# The quasistatic PPT and ADK ionisation rate and its cycle average

## Problem

An electron is bound with ionisation energy $I_p$ in a potential with a Coulomb tail. A linearly polarised field of low frequency acts on it.

**(a)** Derive the tunnelling rate in a static field, and its average over a cycle, from the stationary Schrödinger equation.

**(b)** Derive both results again from a time-dependent transition amplitude, without using (a).

**(c)** State what each route assumes.

**(d)** Evaluate the rates for a model of N₂ with an atom-like σ orbital at a wavelength of 1800 nm.

## Conventions and the result to be shown

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. One active electron is treated nonrelativistically, in the dipole approximation and the length gauge:

$$H=-\tfrac12\nabla^2+U(r)-F(t)\,z .$$

For $F>0$ the force on the electron points along $+z$. The field is either static or $F(t)=F_0\cos\omega t$. The potential $U$ is spherical and equals $-Z/r$ outside a core of atomic size. The bound state has angular momentum $l$ and projection $m$ on the field axis. Define

$$\kappa=\sqrt{2I_p},\qquad n^*=\frac Z\kappa,\qquad \mu=|m|,\qquad \epsilon=\frac{F}{\kappa^3},\qquad \epsilon_0=\frac{F_0}{\kappa^3}.$$

A rate is a probability per unit time. The sign $\simeq$ denotes the leading term for $\epsilon\to0$ at fixed $n^*$, $l$ and $m$. Constant phase factors are dropped.

The coefficient $C$ is defined by the tail of the normalised field-free state:

$$\psi_0\simeq C\,\kappa^{3/2}(\kappa r)^{n^*-1}e^{-\kappa r}\,Y_{lm}(\theta,\varphi),\qquad \kappa r\gg1. \tag{1}$$

The results to be shown are the static rate of Perelomov, Popov and Terent'ev (PPT),

$$w(F)=|C|^2 f(l,m)\,I_p\left(\frac{2\kappa^3}{F}\right)^{2n^*-\mu-1}\exp\left(-\frac{2\kappa^3}{3F}\right), \tag{2}$$

$$f(l,m)=\frac{(2l+1)\,(l+\mu)!}{2^{\mu}\,\mu!\,(l-\mu)!},$$

and its average over a cycle of linear polarisation,

$$\bar w=\sqrt{\frac{3F_0}{\pi\kappa^3}}\;w(F_0). \tag{3}$$

### The tail near the axis

For small $\theta$ the associated Legendre function has the magnitude $\theta^\mu(l+\mu)!/[2^\mu\mu!\,(l-\mu)!]$. Multiplication by the normalisation factor $\{(2l+1)(l-\mu)!/[4\pi(l+\mu)!]\}^{1/2}$ gives

$$Y_{lm}\simeq N\theta^\mu e^{im\varphi},\qquad N^2=\frac{f(l,m)}{4\pi\,2^\mu\,\mu!}. \tag{4}$$

### The matching window

The field changes the local decay constant from $\kappa$ to $\sqrt{\kappa^2-2Fz}$. Up to a distance $z$ this changes the exponent of the tail by $Fz^2/2\kappa=\epsilon(\kappa z)^2/2$. Equation (1) therefore still describes the state in the window

$$1\ll\kappa z\ll\epsilon^{-1/2}, \tag{5}$$

which exists for $\epsilon\to0$.

The level is taken to have no degenerate partner of opposite parity, so it has no linear Stark shift. A quadratic shift changes $\kappa$ by a term of order $F^2$ and $\kappa^3/F$ by a term of order $F$, which vanishes in the limit.

### The ADK coefficient

A pure Coulomb state with integer $n$ and $\kappa=Z/n$ has the radial function

$$R_{nl}=\left[\frac{(2\kappa)^3(n-l-1)!}{2n\,(n+l)!}\right]^{1/2}(2\kappa r)^l e^{-\kappa r}L^{2l+1}_{n-l-1}(2\kappa r).$$

The highest term of the Laguerre polynomial $L_j^{\alpha}(x)$ is $(-x)^j/j!$. Comparison with (1) gives $|C|^2=2^{2n}/[n\,(n+l)!\,(n-l-1)!]$. The prescription of Ammosov, Delone and Krainov (ADK) continues this expression to effective quantum numbers $n^*$ and $l^*$:

$$|C|^2=\frac{2^{2n^*}}{n^*\,\Gamma(n^*+l^*+1)\,\Gamma(n^*-l^*)}. \tag{6}$$

The factor $f$ keeps the integer $l$. Both derivations below hold for any $C$, and (6) is a separate premise that turns (2) into the ADK rate.

## (a) Route A: stationary flux in parabolic coordinates

### A1. Separation

Let the field be static, and put $\xi=r-z$ and $\eta=r+z$. The electron escapes towards large $\eta$ at small $\xi$. The Laplacian is

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac{1}{\xi\eta}\,\partial_\varphi^2 .$$

Outside the core, insert $\Psi=u_1(\xi)\,u_2(\eta)\,e^{im\varphi}/\sqrt{\xi\eta}$ into $H\Psi=-\tfrac12\kappa^2\Psi$ and multiply by $r=(\xi+\eta)/2$. Since $rz=(\eta^2-\xi^2)/4$, the equation separates:

$$u_1''+\left[-\frac{\kappa^2}{4}+\frac{\beta_1}{\xi}+\frac{1-m^2}{4\xi^2}-\frac{F\xi}{4}\right]u_1=0,$$

$$u_2''+\left[-\frac{\kappa^2}{4}+\frac{\beta_2}{\eta}+\frac{1-m^2}{4\eta^2}+\frac{F\eta}{4}\right]u_2=0, \tag{7}$$

with $\beta_1+\beta_2=Z$.

The first equation confines the motion to $\xi\sim1/\kappa$. Its field term shifts $\beta_1/\kappa$ by an amount of order $\epsilon$ and is dropped. The regular, decaying solution with $j$ nodes then has $\beta_1=\kappa\,[\,j+(\mu+1)/2\,]$. For $j=0$,

$$u_1=\xi^{(\mu+1)/2}e^{-\kappa\xi/2},\qquad b\equiv\frac{\beta_2}{\kappa}=n^*-\frac{\mu+1}{2}.$$

### A2. Matching to the bound state

For $\xi\ll\eta$ we have $r\simeq\eta/2$ and $\theta\simeq2\sqrt{\xi/\eta}$, while $e^{-\kappa r}=e^{-\kappa\xi/2}e^{-\kappa\eta/2}$. Equations (1) and (4) then take the separated form, with the nodeless $u_1$ and

$$u_2\simeq B\,\eta^{b}e^{-\kappa\eta/2},\qquad B=CN\,2^{\mu}\kappa^{3/2}\left(\frac\kappa2\right)^{n^*-1}. \tag{8}$$

This fixes $u_2$ at a point $\eta_0$ inside the window (5).

### A3. Passage through the barrier

Write the second of equations (7) as $u_2''=q^2u_2$. The term in $1/\eta^2$ contributes an amount of order $1/(\kappa\eta_0)$ to $\int q\,d\eta$ and is dropped. To first order in $\beta_2$,

$$q\simeq q_0-\frac{\beta_2}{2q_0\eta},\qquad q_0=\tfrac12\sqrt{\kappa^2-F\eta}.$$

The barrier ends at $\eta_t\simeq\kappa^2/F$. The expansion needs $q_0^2\gg|\beta_2|/\eta$, which excludes an interval of length of order $1/\kappa$ next to $\eta_t$. There $q$ is of order $\kappa\sqrt\epsilon$, so this interval contributes an amount of order $\sqrt\epsilon$ to the integral.

With $s_0=\sqrt{\kappa^2-F\eta_0}$ the two integrals are

$$\int_{\eta_0}^{\eta_t}q_0\,d\eta=\frac{s_0^3}{3F}\simeq\frac{\kappa^3}{3F}-\frac{\kappa\eta_0}{2},$$

$$\int_{\eta_0}^{\eta_t}\frac{\beta_2\,d\eta}{2q_0\eta}=b\ln\frac{\kappa+s_0}{\kappa-s_0}\simeq b\ln\frac{4\kappa^2}{F\eta_0}.$$

Under the barrier the WKB solution is $u_2(\eta_0)\sqrt{q(\eta_0)/q}\,\exp(-\int_{\eta_0}^\eta q\,d\eta')$, with $q(\eta_0)\simeq\kappa/2$. The connection formula for a simple turning point joins it to an outgoing wave of local wave number $k=|q|$ and the same coefficient. Beyond the barrier the current is therefore

$$\operatorname{Im}(u_2^*u_2')=k|u_2|^2=\frac\kappa2\,|u_2(\eta_0)|^2\exp\left(-2\int_{\eta_0}^{\eta_t}q\,d\eta\right).$$

The factor $\eta_0^{2b}e^{-\kappa\eta_0}$ from (8) cancels against the two integrals, and the matching point drops out:

$$\operatorname{Im}(u_2^*u_2')\simeq\frac\kappa2\,|B|^2\left(\frac{4\kappa^2}{F}\right)^{2b}e^{-2\kappa^3/3F}. \tag{9}$$

### A4. Total flux

The scale factors of the coordinates are $h_\xi=\tfrac12\sqrt{(\xi+\eta)/\xi}$, $h_\eta=\tfrac12\sqrt{(\xi+\eta)/\eta}$ and $h_\varphi=\sqrt{\xi\eta}$, so that $h_\xi h_\varphi/h_\eta=\eta$. The state has unit norm in the well, and the rate is its flux through a surface of constant $\eta$:

$$w=\int\eta\,\operatorname{Im}(\Psi^*\partial_\eta\Psi)\,d\xi\,d\varphi=2\pi\operatorname{Im}(u_2^*u_2')\int_0^\infty\frac{u_1^2}{\xi}\,d\xi .$$

The last integral is $\mu!/\kappa^{\mu+1}$. Insert (9), (8) and (4), and write $4\kappa^2/F=(2/\kappa)(2\kappa^3/F)$:

$$w=|C|^2f\;\frac{2^\mu\kappa^{3-\mu}}{4}\left(\frac\kappa2\right)^{2n^*-2-2b}\left(\frac{2\kappa^3}{F}\right)^{2b}e^{-2\kappa^3/3F}.$$

Since $2b=2n^*-\mu-1$, the power of $\kappa/2$ is $\mu-1$. The factors between $f$ and the field-dependent bracket then combine to $\kappa^2/2=I_p$. **This is (2).**

A channel with $j$ nodes has $b-j$ in place of $b$ in (9). Its flux is smaller by a factor of order $\epsilon^{2j}$ and does not enter the leading term.

### A5. Average over the cycle

Assume that the decay follows the instantaneous field. The reflection $z\to-z$ changes (1) by at most a sign, so the two half-cycles contribute equally. With $x=\omega t$,

$$\frac{\bar w}{w(F_0)}=\frac1\pi\int_{-\pi/2}^{\pi/2}(\cos x)^{-2b}\exp\left[-\frac{2}{3\epsilon_0}\left(\frac1{\cos x}-1\right)\right]dx. \tag{10}$$

The exponential confines $x$ to a range of order $\sqrt{\epsilon_0}$. In this range $1/\cos x-1\simeq x^2/2$, and the power of the cosine tends to 1. Laplace's method gives

$$\frac{\bar w}{w(F_0)}\simeq\frac1\pi\int_{-\infty}^{\infty}e^{-x^2/3\epsilon_0}\,dx=\sqrt{\frac{3\epsilon_0}{\pi}}.$$

**This is (3).**

## (b) Route B: transition amplitude in complex time

### B1. The amplitude as a surface integral

Keep the oscillating field and consider the half-cycle $|\omega t|<\pi/2$. Place a plane $z=z_0$ inside the window (5). On this plane the wave function is the undepleted bound state, $\Psi=\psi_0\,e^{i\kappa^2t/2}$.

Let $\chi$ be a solution of the time-dependent Schrödinger equation in $z>z_0$ that describes a freed electron of drift momentum $\mathbf p$. Any two solutions obey

$$\partial_t(\chi^*\Psi)+\nabla\cdot\frac{\chi^*\nabla\Psi-\Psi\nabla\chi^*}{2i}=0 .$$

Integrate over the half-space $z>z_0$ and over time. With $\boldsymbol\rho=(x,y)$, the amplitude fed into $\chi$ is

$$a(\mathbf p)=\frac1{2i}\int dt\int d^2\rho\,\left[\chi^*\partial_z\Psi-\Psi\,\partial_z\chi^*\right]_{z=z_0}. \tag{11}$$

### B2. The final state

Write $\chi$ as a Volkov wave, which solves the equation for $U=0$, times a Coulomb factor $G$:

$$\chi=\frac{G}{(2\pi)^{3/2}}\exp\left[i\,\mathbf v(t)\cdot\mathbf r-\frac i2\int_0^tv^2\,dt'\right],\qquad \mathbf v=\mathbf p+\hat{\mathbf z}\,\frac{F_0}{\omega}\sin\omega t .$$

The eikonal approximation drops $\nabla^2G$ and leaves $(\partial_t+\mathbf v\cdot\nabla)G=-iUG$. Choose $G=1$ at a real time $T$ after the electron has left the barrier. Integration along the characteristics gives

$$G^*=\exp\left[-i\int_t^TU\big(\mathbf r(t')\big)\,dt'\right],\qquad \mathbf r(t')=\mathbf r+\int_t^{t'}\mathbf v\,dt''. \tag{12}$$

For complex $t$, both $\chi^*$ and $G^*$ mean the analytic continuations from real $t$.

### B3. The integral over the plane

On the plane, $r\simeq z_0+\rho^2/2z_0$ and $\theta\simeq\rho/z_0$. The tail is thus $\rho^\mu e^{im\varphi}$ times a Gaussian of width $\sqrt{z_0/\kappa}$. This width is small compared with $z_0$, so $G^*$ is taken on the axis.

The integral over $\varphi$ gives $2\pi J_\mu(p_\perp\rho)$, up to a phase. The radial integral follows from

$$\int_0^\infty\rho^{\mu+1}e^{-\alpha\rho^2}J_\mu(p_\perp\rho)\,d\rho=\frac{p_\perp^\mu}{(2\alpha)^{\mu+1}}\,e^{-p_\perp^2/4\alpha}$$

with $2\alpha=\kappa/z_0$. Define $\kappa_\perp=\sqrt{\kappa^2+p_\perp^2}\simeq\kappa+p_\perp^2/2\kappa$. Then

$$\left|\int d^2\rho\;e^{-i\mathbf p_\perp\cdot\boldsymbol\rho}\,\psi_0\right|\simeq\frac{2\pi|C|N}{\sqrt\kappa}\,(\kappa z_0)^{n^*}\left(\frac{p_\perp}{\kappa}\right)^\mu e^{-\kappa_\perp z_0}. \tag{13}$$

### B4. The integral over time

The rapidly varying factor in (11) is $e^{i\Phi(t)}$, with

$$\Phi(t)=\frac12\int_0^t\left(v_z^2+\kappa_\perp^2\right)dt'-v_z(t)\,z_0 .$$

The end points of the time integral give the overlap of $\chi$ with the bound tail. The freed part of the amplitude is the contribution of the saddle point.

Each $|p_z|<F_0/\omega$ defines a release time $t_0$ by $v_z(t_0)=0$. Put $F=F(t_0)$ and $s=t-t_0$. The quasistatic approximation is $v_z\simeq Fs$, and its condition is derived in B8. It gives

$$\Phi=\Phi(t_0)+\frac{F^2s^3}{6}+\left(\frac{\kappa_\perp^2}{2}-Fz_0\right)s,$$

where $\Phi(t_0)$ is real. The saddle in the upper half-plane lies at $s=i\tau_s$, with $\tau_s=\sqrt{\kappa_\perp^2-2Fz_0}/F$. At this point

$$\operatorname{Im}\Phi=\frac{F^2\tau_s^3}{3}\simeq\frac{\kappa_\perp^3}{3F}-\kappa_\perp z_0,\qquad \Phi''\simeq i\kappa F,\qquad v_z\simeq i\kappa .$$

The Gaussian integral through the saddle is

$$\left|\int e^{i\Phi}\,dt\right|\simeq\sqrt{\frac{2\pi}{\kappa F}}\;\exp\left(-\frac{\kappa_\perp^3}{3F}+\kappa_\perp z_0\right). \tag{14}$$

Its width $(\kappa F)^{-1/2}$ is smaller than $\tau_s$ by the factor $\sqrt\epsilon$, so the remaining factors are evaluated at the saddle. There $\partial_z\Psi\simeq-\kappa\Psi$ and $\partial_z\chi^*\simeq-iv_z\chi^*\simeq\kappa\chi^*$. The bracket in (11), divided by $2i$, has the magnitude $\kappa|\chi^*\Psi|$.

### B5. The Coulomb factor

Take the contour in (12) from $t_0+i\tau_s$ down to $t_0$ and then along the real axis to $T$. On the second leg the position is real, so this leg contributes a phase.

On the first leg put $t'=t_0+i\tau$. Equation (14) confines $p_\perp$ to values of order $\kappa\sqrt\epsilon$, so the path is taken on the axis. With $\tau_\kappa=\kappa/F$ it is

$$z(\tau)=z_0+\frac F2\left(\tau_s^2-\tau^2\right)=\frac F2\left(\tau_\kappa^2-\tau^2\right).$$

Since $dt'=i\,d\tau$ and $U=-Z/z$,

$$\ln|G^*|=\int_0^{\tau_s}\frac{Z\,d\tau}{z(\tau)}=n^*\ln\frac{\tau_\kappa+\tau_s}{\tau_\kappa-\tau_s}.$$

Inside the window, $\tau_\kappa-\tau_s\simeq z_0/\kappa$ and $\tau_\kappa+\tau_s\simeq2\kappa/F$. Hence

$$|G^*|\simeq\left(\frac{2\kappa^2}{Fz_0}\right)^{n^*}. \tag{15}$$

### B6. Momentum distribution and static rate

The magnitude of $a$ is the product of $\kappa\,(2\pi)^{-3/2}$ with (13), (14) and (15). Both the exponential and the power of $z_0$ cancel, so the position of the plane drops out. With $\kappa_\perp^3\simeq\kappa^3+\tfrac32\kappa p_\perp^2$,

$$|a|^2\simeq\frac{|C|^2N^2}{F}\left(\frac{2\kappa^3}{F}\right)^{2n^*}\left(\frac{p_\perp}{\kappa}\right)^{2\mu}\exp\left(-\frac{2\kappa^3}{3F}-\frac{\kappa p_\perp^2}{F}\right). \tag{16}$$

The definition of $t_0$ gives $p_z=-(F_0/\omega)\sin\omega t_0$. Electrons released during $dt_0$ therefore fill an interval $|dp_z|=F\,dt_0$, and the rate is $w=F\int|a|^2\,d^2p_\perp$. The transverse integral is

$$\int\left(\frac{p_\perp}{\kappa}\right)^{2\mu}e^{-\kappa p_\perp^2/F}\,d^2p_\perp=\pi\,\mu!\,\kappa^2\left(\frac F{\kappa^3}\right)^{\mu+1}.$$

By (4), $\pi\,\mu!\,N^2\kappa^2=f\,I_p/2^{\mu+1}$. Thus

$$w=|C|^2f\,I_p\left(\frac{F}{2\kappa^3}\right)^{\mu+1}\left(\frac{2\kappa^3}{F}\right)^{2n^*}e^{-2\kappa^3/3F}.$$

**This is (2).**

### B7. Yield of a half-cycle

The field at release is $F=\sqrt{F_0^2-\omega^2p_z^2}$. For small $p_z$ the exponent of (16) becomes

$$\frac{2\kappa^3}{3F}\simeq\frac{2\kappa^3}{3F_0}+\frac{\kappa^3\omega^2p_z^2}{3F_0^3}.$$

Over the width of this Gaussian, $F$ differs from $F_0$ by a relative amount of order $\epsilon_0$, so the prefactor is taken at $F_0$. The probability freed in one half-cycle is

$$P=\int|a|^2\,d^3p\simeq\frac{w(F_0)}{F_0}\int_{-\infty}^\infty e^{-\kappa^3\omega^2p_z^2/3F_0^3}\,dp_z=\frac{w(F_0)}{\omega}\sqrt{\frac{3\pi F_0}{\kappa^3}}.$$

The probabilities of successive half-cycles are added. Each half-cycle lasts $\pi/\omega$, so $\bar w=\omega P/\pi$. **This is (3).**

### B8. The quasistatic condition

Keep the full sine in $v_z$ and take $\mathbf p=0$, the centre of the distribution. Leave out the term in $z_0$, which cancels against (13). The saddle $t=i\tau_s$ then satisfies $\sinh\omega\tau_s=\gamma$, where $\gamma=\kappa\omega/F_0$ is the Keldysh parameter. The substitution $y=\sinh(\omega\tau)/\gamma$ gives

$$2\operatorname{Im}\Phi=\int_0^{\tau_s}\left(\kappa^2-\frac{F_0^2}{\omega^2}\sinh^2\omega\tau\right)d\tau=\frac1{\epsilon_0}\int_0^1\frac{(1-y^2)\,dy}{\sqrt{1+\gamma^2y^2}}. \tag{17}$$

Expansion in $\gamma$ yields

$$2\operatorname{Im}\Phi=\frac1{\epsilon_0}\left[\frac23-\frac{\gamma^2}{15}+O(\gamma^4)\right].$$

The exponent has a small relative error when $\gamma\ll1$. The exponential itself takes its quasistatic value under the stronger condition $\gamma^2/(15\epsilon_0)\ll1$.

## (c) What each route assumes

**Both routes** use these premises:

- One nonrelativistic electron moves in a fixed spherical potential with the tail $-Z/r$ and couples to a linearly polarised field in the dipole approximation.
- The state has definite $l$ and $m$ and no linear Stark shift. In the oscillating field it follows adiabatically, without transitions to other bound states.
- The field satisfies $F/\kappa^3\ll1$ at fixed $n^*$, $l$ and $m$, so that the window (5) exists. The core then enters through $\kappa$ and $C$.
- The ADK form requires the continuation (6) in addition.

**Route A** further assumes:

- The field is static during the escape, and the state is quasistationary, with $w\ll I_p$ and an outgoing wave beyond the barrier.
- The potential outside the core is the sum of a Coulomb term and a uniform field, which makes the equation separable.
- The motion in $\eta$ is described by the WKB solution with a simple turning point, to first order in $\beta_2$.
- The rate in the oscillating field is the static rate at the instantaneous field. The frequency does not appear in (7), so this is a premise of the route.

**Route B** uses no separation of variables. It further assumes:

- The bound state is undepleted during a half-cycle, $P\ll1$.
- The Coulomb potential enters through the eikonal factor (12), to first order in the action along a path driven by the field alone.
- One saddle point per half-cycle gives the freed amplitude. An electron that has left the barrier counts as ionised, without recapture or rescattering, and different half-cycles add as probabilities.
- The field is constant over the imaginary time $\kappa/F$. Here this premise has a derived condition, $\gamma^2/(15\epsilon_0)\ll1$.

## (d) An atom-like σ orbital as a model of N₂

The model has the assumed ionisation energy $I_p$ = 15.5 eV and the assumed residual charge $Z$ = 1. Its σ orbital is assumed to have an isotropic tail, $l=m=0$. Then $f=1$, and the model's rate is independent of the orientation of the molecular axis.

We also assume $l^*=n^*-1$. Equation (6) becomes $|C|^2=2^{2n^*}/[n^*\Gamma(2n^*)]$, which is the value that normalises the nodeless function (1) when it is extended to all $r$.

Take a wavelength of 1800 nm and an intensity of 1.5 × 10¹⁴ W/cm². In SI units the intensity is $\tfrac12\varepsilon_0cE_0^2$, so the peak field is $E_0$ = 33.6 V/nm. Equations (2), (3) and (6) give the following values for the model.

| Quantity | Value |
|---|---|
| $\kappa$ | 1.067 a.u. |
| $n^*$ | 0.937 |
| $\lvert C\rvert^2$ | 4.10 |
| $F_0$ | 0.0654 a.u. |
| $\omega$ | 0.0253 a.u. |
| $\epsilon_0$ | 0.0538 |
| $\gamma$ | 0.413 |
| Static rate at the crest, $w(F_0)$ | 9.39 × 10¹² s⁻¹ |
| Averaging factor, $\sqrt{3\epsilon_0/\pi}$ | 0.227 |
| Cycle-averaged rate, $\bar w$ | 2.13 × 10¹² s⁻¹ |
| Probability per half-cycle, $P=\pi\bar w/\omega$ | 0.00639 |

Numerical integration of (10) gives an averaging factor of 0.223, against the leading term 0.227. The probability per half-cycle is below one per cent, which meets the premise $P\ll1$ of Route B.

The quasistatic parameter is $\gamma^2/(15\epsilon_0)$ = 0.21. At this frequency the full integral (17) makes the exponential factor at $\mathbf p=0$ larger than its quasistatic value by a factor of 1.22. The rate $\bar w$ = 2.1 × 10¹² s⁻¹ is the model's leading term in the limit where both $\epsilon_0$ and $\gamma^2/(15\epsilon_0)$ tend to zero.

The plot below shows the static rate (2) at the crest and the cycle average (3) against the intensity, for the model with $I_p$ = 15.5 eV and $Z$ = 1. Both rise by more than five orders of magnitude over this range, while their ratio $\sqrt{3\epsilon_0/\pi}$ changes only slowly. The third curve is $\bar w$ with its exponent replaced by the full integral (17) at 1800 nm and its prefactor unchanged; it lies close to $\bar w$ at high intensity and departs from it towards low intensity, where $\gamma^2/(15\epsilon_0)$ is no longer small.

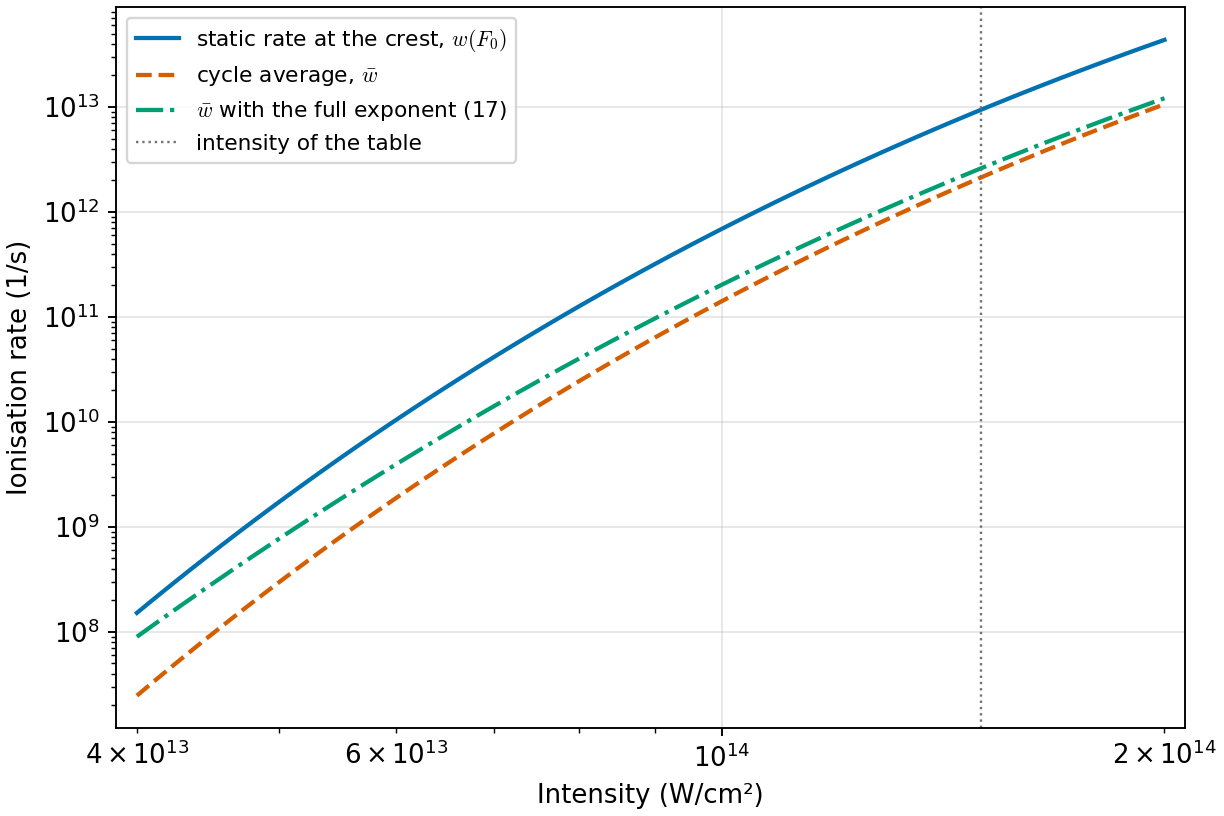

